Hop rate of self-trapped hydrogen on W(110): comments on the small-polaron formula

The formula under comment

Γ = (J²/ħ) · √[π/(4 Ec kT)] · exp(−Ec/kT)

Γ is the rate at which a hydrogen atom, self-trapped at one adsorption site, passes to one given neighbouring site of equal energy. J is the tunnelling matrix element between the two site states, Ec the coincidence energy, k the Boltzmann constant and T the temperature. The comments take the phrases of this result in turn. Numbers refer to a model of hydrogen on tungsten at 300 K with assumed parameters J = 0.2 meV and Ec = 100 meV. They are results of the model, not properties of tungsten.

1. On "self-trapped": what the Hamiltonian contains

Let |1⟩ and |2⟩ be orthonormal states of the hydrogen atom at the two sites. The lattice has harmonic modes q with mass m_q, angular frequency ω_q and stiffness κ_q = m_q ω_q². With the atom at site 1 the modes rest at one set of positions; with the atom at site 2 they rest at positions shifted by d_q. Measure each displacement u_q from the rest position for site 1. The potential energies are then

V₁ = Σ κ_q u_q²/2
V₂ = Σ κ_q (u_q − d_q)²/2

The two minima have equal energy because the sites are equivalent. Tunnelling adds the term

J (|1⟩⟨2| + |2⟩⟨1|)

with J real, positive and independent of the u_q. This fixes the convention: J is the off-diagonal element itself. It is neither a splitting nor half of a bandwidth.

The quantity that controls the hop is the energy gap

X = V₂ − V₁ = Λ − Σ κ_q d_q u_q, where Λ = Σ κ_q d_q²/2.

At the rest geometry of site 1 all u_q vanish and X = Λ. Moving the atom while the lattice stands still therefore costs Λ.

2. On "coincidence energy": where the quarter comes from

A coincidence is a lattice geometry with X = 0, so that both site energies agree. Ec is the smallest V₁ among all such geometries. Minimise Σ κ_q u_q²/2 under the constraint Σ κ_q d_q u_q = Λ. A Lagrange multiplier μ gives u_q = μ d_q for every mode. The constraint becomes 2μΛ = Λ, hence μ = 1/2. Each mode moves halfway to its new rest position, and

Ec = Σ κ_q (d_q/2)²/2 = Λ/4.

The vertical cost is thus Λ = 4Ec, which is 400 meV in the model. Putting Λ in the exponent in place of Ec would charge the atom for a transfer with an unprepared lattice.

3. On "classical lattice modes": the density of coincidences

Before the hop the lattice is in thermal equilibrium around site 1. For classical modes each u_q is Gaussian with mean zero and variance kT/κ_q. The gap X is linear in the u_q, so it is Gaussian too, with

mean of X = Λ = 4Ec
variance of X = Σ κ_q² d_q² · kT/κ_q = 2ΛkT = 8 Ec kT.

Its probability density p(X) at coincidence is

p(0) = exp[−(4Ec)²/(2 · 8 Ec kT)] / √(2π · 8 Ec kT) = exp(−Ec/kT) / [4 √(π Ec kT)].

The exponent is now −Ec/kT, in agreement with comment 2. The density p(0) has the dimension of an inverse energy. In the model it is 0.0580 per eV.

4. WRONG ATTEMPT: the tunnel splitting used as the matrix element

Line (c) contains an error, and the rate obtained from it in line (d) is wrong. The attempt is set out so that the error can be located.

(a) The golden rule for a transition with coupling V between states whose gap is distributed with density p(X) reads Γ = (2π/ħ) V² p(0).

(b) The density is p(0) = exp(−Ec/kT) / [4 √(π Ec kT)].

(c) At coincidence the two site states mix into an even and an odd combination, separated by the tunnel splitting 2·J. This splitting is the energy of tunnelling, so V = 2·J.

(d) Insertion gives

Γ_wrong = (2π/ħ) · 4J² · exp(−Ec/kT) / [4 √(π Ec kT)]
= (4J²/ħ) · √[π/(4 Ec kT)] · exp(−Ec/kT).

For the model this yields the wrong value 8.85 × 10⁷ per second.

The dimension is right, the exponent is right, and so is the dependence on temperature. None of these checks can expose the error.

5. The symptom: the splitting doubles itself

Put the coupling from line (c) back into the two-state problem from which the splitting was taken. At X = 0 the Hamiltonian in the basis |1⟩, |2⟩ has equal diagonal elements and off-diagonal element V. Its eigenvalues lie at +V and −V relative to the diagonal, so the splitting is twice V. With V = 2·J the splitting would be 4·J. Yet line (c) began with a splitting of 2·J. In the model, a splitting of 0.400 meV has turned into one of 0.800 meV without any change in the physics.

The same contradiction appears in time. Start the atom at site 1 and hold the lattice at coincidence. The solution of the two-state Schrödinger equation gives the probability at site 2 as

P₂(t) = sin²(Jt/ħ), which begins as J²t²/ħ².

The golden rule rests on this early quadratic growth. With V = 2·J it would begin as 4J²t²/ħ², four times too fast. The splitting 2·J does appear in the motion, but elsewhere: since sin²(Jt/ħ) = [1 − cos(2Jt/ħ)]/2, it sets the angular frequency 2·J/ħ of the population.

6. The faulty line

Line (c) is at fault, at the words "so V = 2·J". The sentence before it is correct: the levels at coincidence are separated by 2·J. What fails is the identification of a difference of eigenvalues with a matrix element between site states. The golden rule asks for ⟨2|H|1⟩, taken between the state in which the atom starts and the state in which it arrives. That element is J. If the input is a splitting Δ, it must be halved first: V = Δ/2 and V² = Δ²/4.

7. The mended derivation, from the Schrödinger equation

The golden rule can be derived here with every factor visible. Hold the lattice at a gap X during a time t and start the atom at site 1. To first order in J the amplitude at site 2 has the magnitude

|c₂(t)| = (J/ħ) · |∫₀ᵗ exp(iXs/ħ) ds| = (2·J/|X|) · |sin(Xt/2ħ)|.

The factor of two before J comes from the time integral, not from a splitting. Squaring gives

|c₂(t)|² = 4J² sin²(Xt/2ħ)/X².

At X → 0 this returns J²t²/ħ², the early growth found in comment 5. Average over the thermal gap and differentiate with respect to time:

dP/dt = (2J²/ħ) ∫ p(X) · [sin(Xt/ħ)/X] dX.

As t grows, sin(Xt/ħ)/X acts on the smooth density p(X) as π δ(X). The slope then becomes constant:

Γ = (2π/ħ) J² p(0).

Insert p(0) from comment 3:

Γ = (2π J²/ħ) · exp(−Ec/kT) / [4 √(π Ec kT)].

The numerical factor is 2π/(4√π) = √π/2 = √(π/4). Therefore

Γ = (J²/ħ) · √[π/(4 Ec kT)] · exp(−Ec/kT).

This is the formula under comment. For the model it gives 2.21 × 10⁷ per second.

8. On the limit of long times: how long is long?

The lattice was held still, yet t was sent to large values. The two demands are compatible if the slope settles before the lattice moves. To see when it settles, write sin(Xt/ħ)/X as a time integral and average over the Gaussian gap first:

dP/dt = (J²/ħ²) ∫ from −t to t of exp(−4iEc s/ħ − 4 Ec kT s²/ħ²) ds.

At s = ħ/kT the Gaussian factor has fallen to exp(−4Ec/kT), whereas the final rate carries exp(−Ec/kT). In the model ħ/kT is 25.5 fs. Stopping the integral there changes the rate by less than one part in a thousand.

Now assign all modes one frequency, with an assumed quantum ħω = 5 meV. The lattice then moves on the time scale 1/ω = 132 fs, which is longer than ħ/kT. The ratio of the two times is ħω/kT = 0.193. Thus the condition for freezing the lattice during the transfer and the condition for treating the modes classically involve the same ratio.

9. On the missing phonon frequency: a second route to the same factor

The formula contains no ω, although the lattice has to bring about the coincidence. A derivation with a moving lattice shows why. Let the gap pass through zero at speed v = dX/dt. The Landau–Zener formula, for a gap linear in time and a passage from far before to far after the crossing, gives the transfer probability

P = 1 − exp[−2πJ²/(ħ|v|)] ≈ 2πJ²/(ħ|v|) for weak J.

In a classical equilibrium, velocities are independent of positions. Crossings with speed near v therefore occur at the rate |v| p(0) f(v) dv, where f(v) is the normalised distribution of v. Multiply by the weak-J probability: |v| cancels, and the integral of f(v) is 1. For independent crossings the result is

Γ = (2π/ħ) J² p(0),

as in comment 7. A faster lattice offers more crossings, but each of them transfers the atom with a smaller probability.

This route also contains a trap for the slip. Written with the splitting Δ = 2·J, the Landau–Zener exponent is πΔ²/(2ħ|v|). Replacing J by Δ without changing 2π to π/2 again produces a factor of 4.

10. On "weak": a number for the premise

The weak-J step in comment 9 can be tested. For modes of one frequency the speed v is Gaussian with variance 8ω² Ec kT. Define the dimensionless strength

g = 2πJ² / [ħω √(8 Ec kT)].

In the model g = 3.50 × 10⁻⁴. Averaging |v|P with the full Landau–Zener probability, instead of its weak-J form, lowers the rate by 0.12 %. Within the independent-crossing model, this is the price of keeping J² and dropping higher powers.

11. On "to one neighbour": another factor of two nearby

Γ counts passages from site 1 to site 2. For an isolated pair of sites with occupation probabilities P₁ and P₂,

dP₁/dt = −Γ P₁ + Γ P₂
dP₂/dt = +Γ P₁ − Γ P₂.

The difference P₁ − P₂ decays at the rate 2Γ. A relaxation rate of a pair must therefore be halved before it is compared with the formula. This factor of two stems from the return hop and has nothing to do with the one in the tunnel splitting.

On a surface with z equivalent neighbours, all empty, the total rate of leaving a site is zΓ. For uncorrelated hops with displacement vectors r_j, the diffusion tensor is

D_ab = (1/2) Σ_j Γ_j r_ja r_jb,

where a and b label the two surface directions. Each element is linear in the hop rates. If every rate is too large by a factor of 4, then so is the whole tensor, while its anisotropy is unchanged.

12. On exp(−Ec/kT): why an Arrhenius slope cannot catch the slip

Set β = 1/kT and hold J and Ec fixed. Then Γ is proportional to √β · exp(−βEc), and the apparent activation energy is

−d(ln Γ)/dβ = Ec − kT/2.

In the model it is 87.1 meV, somewhat below Ec, because the prefactor falls with temperature. The factor of 4 in the wrong rate is independent of β and drops out of the derivative. The right and the wrong formula thus have the same slope at every temperature; they differ in the intercept, by ln 4.

β runs along the horizontal axis, and the right and the wrong rate are drawn on a logarithmic scale with J = 0.2 meV and Ec = 100 meV held fixed. The wrong curve lies above the right one by the same distance throughout, so the two have equal slopes at every β. The vertical line marks the model temperature of 300 K.

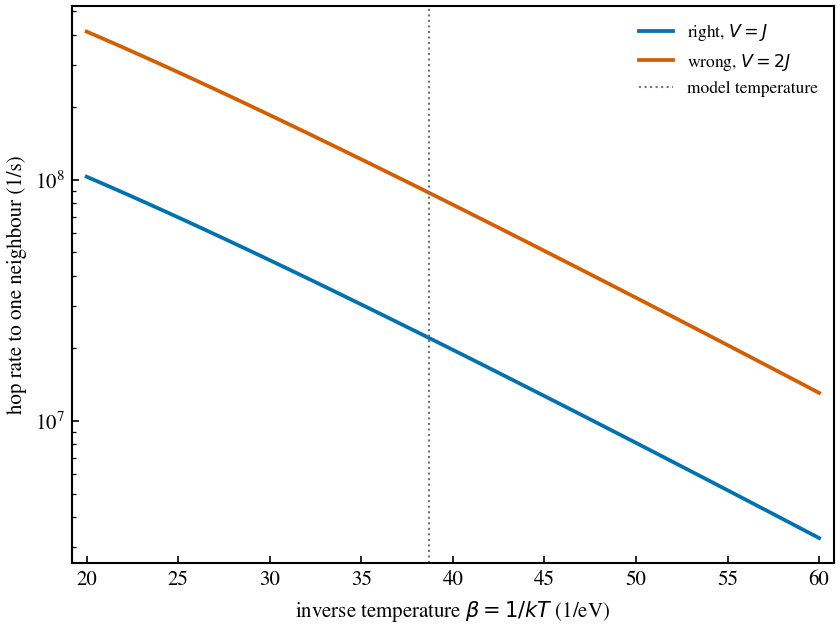

13. The size of the error in the model

Right rate to one neighbour: 2.21 × 10⁷ per second
Wrong rate to one neighbour: 8.85 × 10⁷ per second
Wrong divided by right: 4
Right mean waiting time for this hop alone, 1/Γ: 45.2 ns
Wrong mean waiting time: 11.3 ns

The ratio does not depend on the assumed J, on Ec or on T, since it is (2·J)²/J².

The slip also spoils the reading of parameters from a given rate. Suppose the right rate above is supplied as data.

If Ec and T are known, the wrong formula returns half the true matrix element, 0.100 meV instead of 0.2 meV.

If J and T are known, the wrong formula needs a higher coincidence energy Ec′ to compensate its factor of 4. With x = Ec/kT and x′ = Ec′/kT the condition is

√x′ · exp(x′) = 4 √x · exp(x).

Squaring and doubling gives 2x′ exp(2x′) = 4² · 2x exp(2x), so x′ = W(4² · 2x exp(2x))/2, where W is the principal Lambert function. The model then yields Ec′ = 132 meV instead of 100 meV. The excess of 32.2 meV is smaller than kT ln 4 = 35.8 meV, because the larger Ec′ also lowers the prefactor. An error in a matrix element has thus been turned into a spurious barrier. Halving the splitting before squaring it removes both.